Relativistic nuclear size shift and its R^(2γ) scaling

Spreading the nuclear charge over a sphere of radius R raises the ns and np₁/₂ levels of a one-electron ion by an amount proportional to R^(2γ) for small R, with γ = √(1 − (Zα)²). The eight problems on this page derive the power and its coefficient and evaluate the shift for the K shell of ¹⁹⁷Au⁷⁸⁺.

Model and conventions

One electron of mass m obeys the Dirac equation in the static potential of an infinitely heavy nucleus of charge Ze. The model contains no other interaction. We set ħ = m = c = 1, so lengths are in units of λ_C = ħ/mc and energies in units of mc². The energy E includes the rest energy. With α the fine-structure constant, we write

a = Zα,  γ = √(1 − a²),  0 < a < 1.

For a point nucleus the potential energy is V₀ = −a/r. For a uniformly charged sphere of radius R it is

V = −(a/R) u(r/R) for r ≤ R,  with u(x) = (3 − x²)/2,
V = −a/r for r ≥ R.  (1)

The upper half of the Dirac spinor is (G/r) Ω(κ) and the lower half is i(F/r) Ω(−κ). The normalised spherical spinors are phased so that (σ·r)Ω(κ) = −rΩ(−κ), where σ·r is the product of the Pauli matrices with the position vector. We treat j = 1/2, for which κ = −1 labels s₁/₂ and κ = +1 labels p₁/₂. The real radial functions obey

dG/dr + κG/r = (E + 1 − V) F,
dF/dr − κF/r = −(E − 1 − V) G.  (2)

The symbols G₀, F₀ and E₀ refer to the point nucleus, with ∫(G₀² + F₀²) dr = 1. For the sphere we follow the level E that tends to E₀ as R → 0, and define the size shift as ΔE = E − E₀. The sign ≃ means that the ratio of the two sides tends to 1 as r or R goes to zero at fixed a and fixed principal quantum number n.

Problem 1. The point nucleus near the origin

Find the power laws that (2) allows near r = 0 in the potential V₀. Then find the constant D in G₀² + F₀² ≃ D r^(2γ) for the bound states.

Solution. As r → 0 the term a/r dominates E ± 1. The trial functions G = r^s and F = t r^s give s + κ = at and (s − κ)t = −a. Eliminating t and using κ² = 1 gives s² = 1 − a². There are two solutions:

s = ±γ,  with F/G = t± = (κ ± γ)/a.  (3)

The point-nucleus bound states are the standard Dirac–Coulomb solutions, which start as r^γ. With

N = √((n − 1)² + 2(n − 1)γ + 1),  E₀ = (n − 1 + γ)/N,  ρ = 2ar/N,

they read

G₀ = C √(1 + E₀) ρ^γ e^(−ρ/2) [(N − κ)M₀ − (n − 1)M₁],
F₀ = −C √(1 − E₀) ρ^γ e^(−ρ/2) [(N − κ)M₀ + (n − 1)M₁],
C² = a Γ(2γ + n) / [2N²(N − κ)(n − 1)! Γ(2γ + 1)²].  (4)

Here M₀ = M(1 − n, 2γ + 1, ρ) and M₁ = M(2 − n, 2γ + 1, ρ) are Kummer functions. The s states have n ≥ 1 and the p₁/₂ states have n ≥ 2.

Both Kummer functions equal 1 at ρ = 0, so

G₀² + F₀² ≃ C² ρ^(2γ) [(1 + E₀)(N − κ − n + 1)² + (1 − E₀)(N − κ + n − 1)²].

Multiply out and use N² − 1 = (n − 1)(n − 1 + 2γ). The square bracket becomes 4(N − κ)(E₀ − κγ)/(n − 1 + 2γ), and therefore

D = (2a/N)^(2γ+1) (E₀ − κγ) Γ(2γ + n − 1) / [N (n − 1)! Γ(2γ + 1)²].  (5)

For 1s we have N = 1 and E₀ = γ, so D = (2a)^(2γ+1)/Γ(2γ + 1).

We will also need the amplitude S in G₀ ≃ S r^γ. By (3), D = S²(1 + t₊²), and 1 + t₊² = 2/(1 − κγ). Hence S² = D(1 − κγ)/2.

Problem 2. First-order perturbation theory

Evaluate the expectation value of V − V₀ in a point-nucleus state for R → 0. Decide whether a small radius makes V − V₀ a small perturbation inside the nucleus.

Solution. The difference vanishes for r > R. Inside, with x = r/R, it equals (a/R)[1/x − u(x)]. The radial density from Problem 1 gives

ΔE₁ ≃ aD R^(2γ) ∫₀¹ x^(2γ) [1/x − 3/2 + x²/2] dx.

The integral is 1/(2γ) − 3/[2(2γ + 1)] + 1/[2(2γ + 3)]. On a common denominator,

ΔE₁ ≃ K₁ D R^(2γ),  K₁ = 3a / [2γ(2γ + 1)(2γ + 3)].  (6)

The power comes from three factors: a potential of order 1/R, a density of order R^(2γ) and an interval of length R.

Written in the variable x, equations (2) contain the perturbation as R(V − V₀) = a[1/x − u(x)]. This does not depend on R. The strength of the perturbation inside the nucleus is therefore set by a, and shrinking the nucleus does not reduce it. To obtain the coefficient of R^(2γ) to all orders in a, we solve (2) inside the sphere and match the result to the Coulomb solution outside.

Problem 3. The shift as a boundary term

Express ΔE through the values of the radial functions at the nuclear surface.

Solution. Let (G, F) be the bound state for the sphere, and define W = G₀F − F₀G. Differentiate W and replace the four derivatives by (2), with E₀ and V₀ for one pair of functions and E and V for the other. The terms in κ/r and the rest-energy terms cancel, leaving

dW/dr = (V − V₀ − ΔE)(G₀G + F₀F).

For r > R the two potentials coincide. Both states decay at large r, so W vanishes at infinity. Integration from R to infinity gives

ΔE · ∫ (G₀G + F₀F) dr = W(R),  (7)

where the integral runs over r > R. No expansion in R or a has been used. The nucleus enters (7) through the values of G and F at its surface, which are the subject of the next problem.

Problem 4. The solution inside the sphere

Find F/G at r = R for the solution regular at the origin. Take the limit R → 0 for both values of κ, and expand it in a.

Solution. Put x = r/R, G = g(x) and F = f(x), and let a prime denote d/dx. Equations (1) and (2) become

g′ + κg/x = (p − ax²/2) f,
f′ − κf/x = −(q − ax²/2) g,  (8)

with p = 3a/2 + (E + 1)R and q = 3a/2 + (E − 1)R.

For κ = −1 insert g = Σ g_k x^(2k+1) and f = Σ f_k x^(2k+2), with k = 0, 1, 2, … and g₀ = 1. Equating powers of x gives

2k g_k = p f_(k−1) − (a/2) f_(k−2),
(2k + 3) f_k = −q g_k + (a/2) g_(k−1).  (9)

Coefficients with a negative index are zero, and the first line applies for k ≥ 1. The system (8) has no singular point at finite x other than the regular one at x = 0, so the series converge at x = 1. The surface ratio is F/G = Σf_k / Σg_k.

As R → 0, both p and q tend to 3a/2, and both brackets in (8) tend to a u(x). The energy and the radius drop out. We define

τ = −Σf_k / Σg_k  at p = q = 3a/2,

which is a function of a alone. The s states then have F/G = −τ at the surface.

In the same limit (8) is unchanged by the replacement (g, f, κ) → (f, −g, −κ). This turns the regular s solution into the regular p₁/₂ solution, so the p₁/₂ states have F/G = 1/τ at the surface.

To expand τ, set θ = −f/g for κ = −1. The limiting form of (8) gives

(x²θ)′ = a x² u (1 + θ²),  θ(0) = 0,  τ = θ(1).  (10)

Dropping θ² on the right gives the first-order term θ = a(x/2 − x³/10). Inserting this on the right gives the next term:

τ = (2/5)a + τ₃a³ + O(a⁵),
τ₃ = ∫₀¹ x² u (x/2 − x³/10)² dx = 0.04248.  (11)

Equation (10) also bounds τ. Write it as xθ′ = a x u (1 + θ²) − 2θ. At θ = 0 the slope is positive. At θ = (1 − γ)/a we have a(1 + θ²) = 2θ, so xθ′ = 2θ(xu − 1), which is negative for x < 1. Thus θ cannot leave the interval between these two values, and 0 < aτ ≤ 1 − γ.

Problem 5. Matching at the surface

Combine Problems 1, 3 and 4 to find the leading power of R in ΔE and its coefficient.

Solution. Outside the nucleus the solution is a combination of the two Coulomb solutions that start as r^γ and r^(−γ). The second one is admissible because the exterior region excludes the origin. The decaying exterior solution depends continuously on E, so we can normalise it to tend to (G₀, F₀) at fixed r as R → 0. The amplitude of its r^γ part then tends to S. For r of the order of R,

G ≃ S [r^γ + b R^(2γ) r^(−γ)],
F ≃ S [t₊ r^γ + t₋ b R^(2γ) r^(−γ)],  (12)

with a constant b to be determined.

The potential (1) is finite, so G and F are continuous at r = R. Let t be the interior value of F/G there. Continuity requires t = (t₊ + b t₋)/(1 + b), or

b = −(t − t₊)/(t − t₋).

This is independent of R. For the s states, t = −τ and t± = (−1 ± γ)/a give b = −B, where

B = (1 − γ − aτ)/(1 + γ − aτ).

For the p₁/₂ states, t = 1/τ and t± = (1 ± γ)/a. With a² = (1 − γ)(1 + γ), these give b = −B(1 + γ)/(1 − γ).

Now evaluate (7). The r^γ part of (12) is proportional to the leading term of (G₀, F₀) and cancels in W. The other part leaves

W(R) ≃ S² b R^(2γ) (t₋ − t₊) = −(2γ/a) S² b R^(2γ).

Near the origin the r^(−γ) part adds a term of order R^(2γ) to the integrand of (7). This term vanishes with R, so the integral tends to the normalisation integral, which is 1. Hence ΔE ≃ W(R).

Finally use S² = D(1 − κγ)/2. For both values of κ the product S²b equals −D(1 + γ)B/2. The result is

ΔE ≃ K D R^(2γ),
K = γ(1 + γ)(1 − γ − aτ) / [a(1 + γ − aτ)].  (13)

Three consequences follow. The power of R is the one found in (6), while K replaces K₁. The bound on τ from Problem 4 makes the denominator of K positive and its numerator non-negative, so this term does not lower the level. And because K is independent of n and κ, equation (5) fixes the ratio of the two shifts for n ≥ 2:

ΔE(np₁/₂)/ΔE(ns) ≃ (E₀ − γ)/(E₀ + γ) = a²(N² − 1) / [N²(E₀ + γ)²].  (14)

The last form uses E₀² = 1 − a²/N² and γ² = 1 − a². The two levels have the same E₀, so the nuclear size splits them, with ns lying higher.

Problem 6. The coefficient for small Zα

Expand the coefficient in (13) in powers of a while keeping the power R^(2γ) intact. Restore ordinary units.

Solution. From 1 − γ = a²/2 + a⁴/8 + … and (11),

1 − γ − aτ = (a²/10) [1 + (5/4 − 10τ₃)a² + …],
γ(1 + γ)/(1 + γ − aτ) = 1 − (3/10)a² + … .

Their product, divided by a, is

K = (a/10) [1 + (19/20 − 10τ₃)a² + …].

The lowest term, a/10, agrees with K₁ at γ = 1. Matching and first-order perturbation theory therefore coincide as a → 0.

Insert (5) into (13) and take out the factor (2aR/n)^(2γ). With (14) for the p₁/₂ states, this gives

ΔE(ns) ≃ [a²/(10n)] (2aR/n)^(2γ) H_s,
ΔE(np₁/₂) ≃ [a⁴(n² − 1)/(40n³)] (2aR/n)^(2γ) H_p,  (15)

where

H_s = (10K/a) · (n/N)^(2γ) · 2n(E₀ + γ) Γ(2γ + n − 1) / [N²(n − 1)! Γ(2γ + 1)²],
H_p = H_s · n²(N² − 1)/[N²(n² − 1)] · 4/(E₀ + γ)².

The quantities γ, N, E₀ and K/a are power series in a². At a = 0 they equal 1, n, 1 and 1/10. The last factor of H_s then equals 4n·n!/[4n²(n − 1)!] = 1, and each of the other factors also equals 1. So H_s and H_p are both 1 + O(a²). In ordinary units, to leading order in R,

ΔE(ns) = [(Zα)²/(10n)] (2ZαR/(nλ_C))^(2γ) mc² [1 + O((Zα)²)],

ΔE(np₁/₂) = [(Zα)⁴(n² − 1)/(40n³)] (2ZαR/(nλ_C))^(2γ) mc² [1 + O((Zα)²)].  (16)

For the ground state, n = N = 1 and E₀ = γ. Using Γ(2γ + 1) = Γ(3 − a² + …), we find

H_s = (10K/a) · 2/Γ(2γ + 1) = 1 + h a² + O(a⁴),
h = 19/20 − 10τ₃ + Γ′(3)/Γ(3) = 1.448,  (17)

where Γ′ is the derivative of the gamma function.

Setting γ = 1 and H_s = 1 in (15) gives the nonrelativistic shift, 2a⁴R²/(5n³). The relativistic shift is larger by the factor H_s (2aR/n)^(2γ−2). Since γ < 1, this factor grows without bound as R → 0 at fixed a. That is the reason for leaving the exponent 2γ unexpanded in (16).

Problem 7. The eigenvalue condition at finite R

Find a condition for the s levels of the sphere that involves no expansion in R, so that (13) can be checked at a given radius.

Solution. For |E| < 1 define

μ = √(1 − E²),  η = a/μ,  ν = ηE − γ,  ρ = 2μr.

In the exterior region write

G = √(1 + E) ρ^γ e^(−ρ/2) (Q₁ + Q₂),
F = −√(1 − E) ρ^γ e^(−ρ/2) (Q₁ − Q₂).

The sum and the difference of the two equations (2) become

ρ dQ₁/dρ − νQ₁ = (η − κ)Q₂,
ρ dQ₂/dρ + (ν + 2γ − ρ)Q₂ = −(η + κ)Q₁.

Eliminate Q₂ with the help of η² − 1 = ν(ν + 2γ). What remains is Kummer's equation for Q₁, with parameters −ν and 2γ + 1. The solution that lets G and F decay at infinity is Tricomi's function U₀ = U(−ν, 2γ + 1, ρ). It obeys the contiguous relation

ρ dU₀/dρ − νU₀ = ν(ν + 2γ)U₁,  with U₁ = U(1 − ν, 2γ + 1, ρ).

Hence Q₁ = U₀ and Q₂ = (η + κ)U₁. For κ = −1, continuity of F/G at the surface reads

−Σf_k / Σg_k = √((1 − E)/(1 + E)) · [U₀ − (η − 1)U₁] / [U₀ + (η − 1)U₁].  (18)

The right side is taken at ρ = 2μR. The left side comes from (9), with the terms (E ± 1)R kept in p and q. The roots of (18) are the s levels of the model.

Problem 8. The K shell of ¹⁹⁷Au⁷⁸⁺

The ion has one electron, Z = 79 and mass number A = 197. Model its nucleus as a uniform sphere of radius R = r₀A^(1/3), with an assumed r₀ = 1.2 fm. All results below belong to this model.

(a) Compute the 1s shift from (15) and (17).
(b) Compare it with the root of (18) and with the simpler approximations.
(c) Find the change of the shift when R grows by 1 %, and the effect of the nuclear size on the 2p₁/₂ → 1s transition energy.

Solution. (a) With λ_C = 386.16 fm and mc² = 511.00 keV, the parameters are

a = 0.5765,  γ = 0.8171,
R = 6.982 fm,  R/λ_C = 0.01808.

Run the recursion (9) with p = q = 3a/2 through k = 7. The last terms kept are g₇ = −4.3 × 10⁻⁷ and f₇ = 1.1 × 10⁻⁷. The sums are Σg_k = 0.90853 and Σf_k = −0.21730, which give

τ = 0.23918,  B = 0.02680,  K = 0.06903.

With Γ(2γ + 1) = 1.467, equation (17) gives H_s = 1.632. The remaining factors in (15) are

(Zα)²mc²/10 = 16.98 keV,
(2ZαR/λ_C)^(2γ) = 0.001791.

The product of the three is ΔE(1s) = 49.6 eV.

(b) Solve (18) by iteration. Evaluate its left side at the energy from part (a), find the E at which the right side equals that value, and repeat with the new energy. The 1s shifts compare as follows:

• Nonrelativistic value, 2a⁴R²/5: 7.38 eV
• Equation (16) with the last bracket set to 1: 30.4 eV
• Equation (15) with H_s = 1 + ha²: 45.0 eV
• Equation (15) with the full H_s: 49.6 eV
• First-order perturbation theory, equation (6): 62.3 eV
• Root of (18): 48.8 eV

The exponent 2γ multiplies the nonrelativistic value by 4.12, and H_s multiplies it by a further 1.63. At this nuclear charge the bracket in (16) thus adds more than half to the shift. First-order perturbation theory overestimates the coefficient of R^(2γ) by the factor K₁/K = 1.26. The leading-power result (15) lies 1.7 % above the root of (18), and this difference is the total effect of the higher powers of R.

The four relativistic estimates of the 1s shift merge with the nonrelativistic value at small Z and rise ever further above it as Z grows. The figure shows each of them divided by 2a⁴R²/5, with the radius held at R = 6.982 fm. First-order perturbation theory lies above the result (15) with the full H_s, while H_s = 1 + ha² and H_s = 1 fall below it, and all three deviations increase with Z.

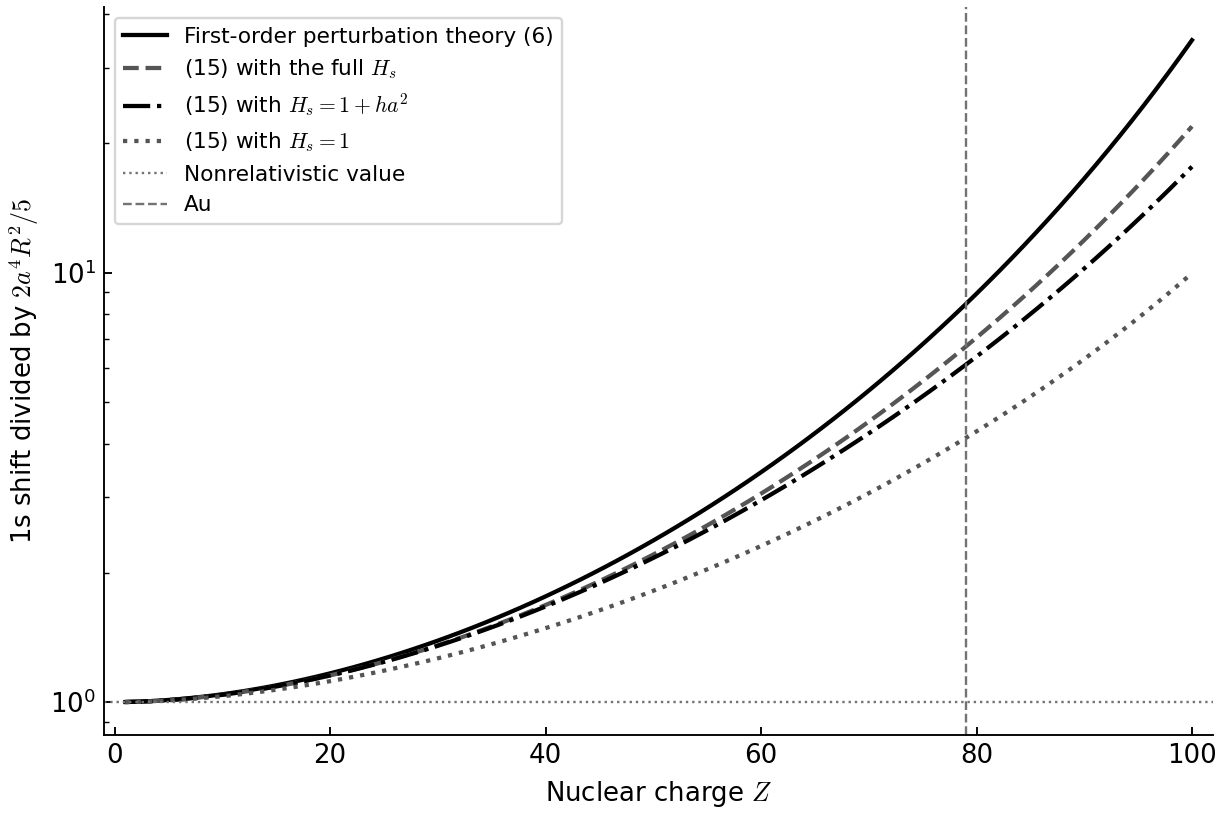

(c) By (13), d(ln ΔE)/d(ln R) = 2γ = 1.634. A radius larger by 1 % raises the leading-power shift by 1.64 %, or 0.81 eV.

For n = 2, equation (15) gives ΔE(2s) = 8.42 eV and ΔE(2p₁/₂) = 0.648 eV. The 1s level rises more than the 2p₁/₂ level. To leading order in R, the 2p₁/₂ → 1s transition energy therefore falls by 49.0 eV.

The K-shell binding energy for a point nucleus is (1 − γ)mc² = 93.460 keV. The size shift of 48.8 eV from (18) reduces it to 93.411 keV in the uniform-sphere model of ¹⁹⁷Au⁷⁸⁺.